\paragraph{Premises.}
I take a massless scalar field with $T_{00}=\frac12[(\partial_t\phi/c)^2+(\partial_x\phi)^2]$, vanishing on walls at $x=0$ and $x=L(t)$, with $|\dot L|<c$. For increasing $R$, the normalised modes
\begin{equation}
\phi_n=\sqrt{\frac{\hbar c}{4\pi n}}\left[e^{-in\pi R(t+x/c)}-e^{-in\pi R(t-x/c)}\right],\quad n=1,2,\dots
\end{equation}
vanish on both walls if Moore's equation holds:
\begin{equation}
R(t+L/c)-R(t-L/c)=2.
\end{equation}
In their vacuum I split each argument $u=t\pm x/c$ into $u\pm\delta/2$, where $R$ takes the values $R_\pm$. With the Abel sum $\sum_n ne^{-ina}=-1/[4\sin^2(a/2)]$, each propagation direction contributes
\begin{equation}
-\frac{\pi\hbar}{16c}\frac{R'_+R'_-}{\sin^2[\pi(R_+-R_-)/2]}
=-\frac{\hbar}{4\pi c}\left[\frac1{\delta^2}+\frac{f(u)}6+O(\delta^2)\right].
\end{equation}
Subtracting the free-space term $\delta^{-2}$ leaves
\begin{equation}
\langle T_{00}\rangle=-\frac{\hbar}{24\pi c}\left[f(t+x/c)+f(t-x/c)\right],\qquad
f=\frac{R'''}{R'}-\frac32\left(\frac{R''}{R'}\right)^2+\frac{\pi^2}2R'^2.
\end{equation}
At rest $R=cu/L$, giving $\rho_0=-\pi\hbar c/(24L^2)$ and the energy $E_0=\rho_0L$.

\paragraph{Scaling.}
I let $L=L_0+vt$ for all $t>-L_0/v$, with $0<v<c$. Dimensional analysis makes $\langle T_{00}\rangle/\rho_0$, with $\rho_0$ taken at the instantaneous length, a function of $\beta=v/c$, $\xi=x/L$ and $s=vt/L_0$. Writing $\theta=\mathrm{artanh}\,\beta$ and $\gamma=\cosh\theta$, I fix the state by choosing the solution
\begin{equation}
R(u)=\frac1\theta\ln\left(1+\frac{vu}{L_0}\right),\qquad
f=\frac{1+\pi^2/\theta^2}{2(u+L_0/v)^2}.
\end{equation}
Since $u+L_0/v=(L/v)(1\pm\beta\xi)$, $s$ drops out:
\begin{equation}
\frac{\langle T_{00}\rangle}{\rho_0}=\beta^2\left(\frac1{\theta^2}+\frac1{\pi^2}\right)\frac{1+\beta^2\xi^2}{(1-\beta^2\xi^2)^2}.
\end{equation}
The last factor has the antiderivative $\xi/(1-\beta^2\xi^2)$, so the energy $E$ obeys
\begin{equation}
G\equiv\frac{E}{E_0}=\sinh^2\theta\left(\frac1{\theta^2}+\frac1{\pi^2}\right).
\end{equation}
Boosting to the moving wall's frame multiplies the terms $f(t\pm x/c)$ by $e^{\pm2\theta}$. Their sum gives the field's force on that wall, $F=E/L=-dE/dL$, an attraction.

\paragraph{Time.}
From $E(t)/E(0)=1/(1+s)$ I get $1-s+O(s^2)$ early and $s^{-1}-s^{-2}+O(s^{-3})$ late. The crossover lies at $t=L_0/v$, when the length has doubled.

\paragraph{Slow wall.}
Inserting $\theta=\beta+\beta^3/3+O(\beta^5)$ gives
\begin{equation}
\frac{\langle T_{00}\rangle}{\rho_0}=1+\left(3\xi^2-\frac23+\frac1{\pi^2}\right)\beta^2+O(\beta^4),\qquad
G=1+\left(\frac13+\frac1{\pi^2}\right)\beta^2+O(\beta^4).
\end{equation}
The static result returns with no linear correction. To order $\beta^2$, the density's magnitude is reduced for $\xi<0.434$ and enhanced beyond.

\paragraph{Fast wall.}
With $\sinh^2\theta=\gamma^2-1$ and $\theta=\ln2\gamma+O(\gamma^{-2})$,
\begin{equation}
E=-\frac{\hbar c\,\gamma^2}{24\pi L}\left[1+\frac{\pi^2}{\ln^2 2\gamma}+O(\gamma^{-2})\right].
\end{equation}
The leading correction thus decays logarithmically. The fraction of the energy between $0$ and $\xi$ is $\xi/[\gamma^2(1-\beta^2\xi^2)]$. Setting it to $1/2$, I find that half the energy lies within a distance $w$ of the moving wall:
\begin{equation}
\frac wL=1-\frac1{\gamma^{-2}+\sqrt{\gamma^{-4}+\beta^2}}
=\frac1{2\gamma^2}+\frac1{8\gamma^4}+O(\gamma^{-6}).
\end{equation}

The shrinking of $w$ with speed shows in the profile $\langle T_{00}\rangle/\rho_0$, which is the same at all times and which I plot against the distance $1-\xi$ from the moving wall for four velocities. At $\beta=0.1$ the density stays close to its static value, while at higher speeds its magnitude grows at the moving wall and drops at the fixed one. At $\beta=0.999$ it reaches $8.5 \times 10^{4}$ times the static value and, beyond the marked distance $w/L=0.0010$, falls roughly as $(1-\xi)^{-2}$.

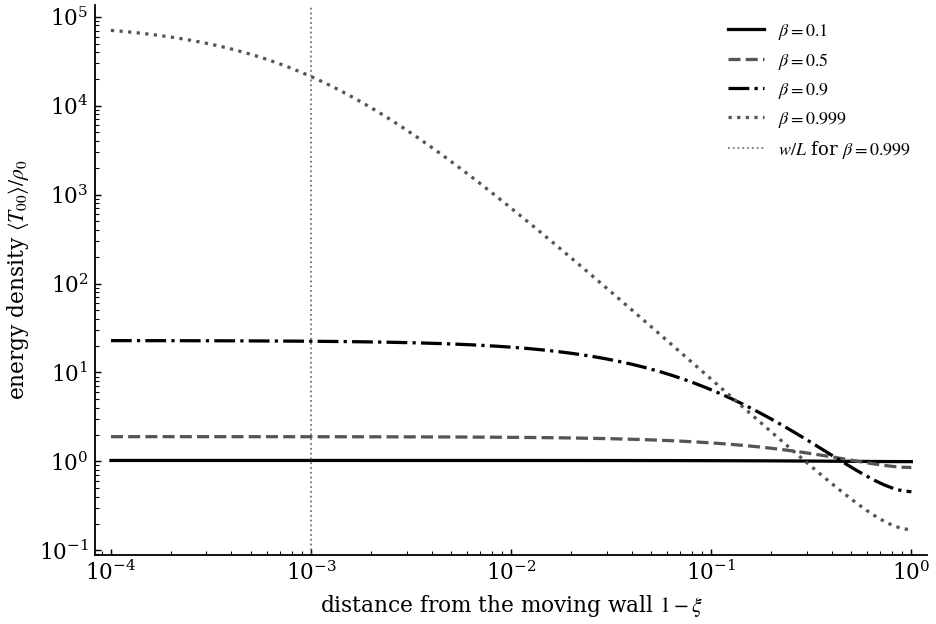

\paragraph{Velocity crossovers.}
Both terms of $G$ increase with $\theta$. The motional correction equals the static energy at $G=2$, that is, $\beta=0.862$. The term $1/\pi^2$, from the Schwarzian derivative (the first two terms of $f$), overtakes the term $1/\theta^2$, from $R'^2$, at $\theta=\pi$, where $\beta=0.9963$ and $\gamma=11.6$.

\paragraph{Numbers.}
For $L_0=1000$ nm, the static values are $E_0=-25.8$ meV and $F=-4.14$ fN. For the receding wall at $t=0$ I obtain:

\begin{center}
\begin{tabular}{ccccc}
$\beta$ & $G$ & $-E$ (eV) & $w$ (nm) & $L_0/v$ (fs)\\
\hline
0.1 & 1.004 & 0.0259 & 496 & 33.4\\
0.5 & 1.138 & 0.0294 & 394 & 6.67\\
0.9 & 2.399 & 0.0620 & 99.0 & 3.71\\
0.999 & 85.16 & 2.20 & 1.00 & 3.34
\end{tabular}
\end{center}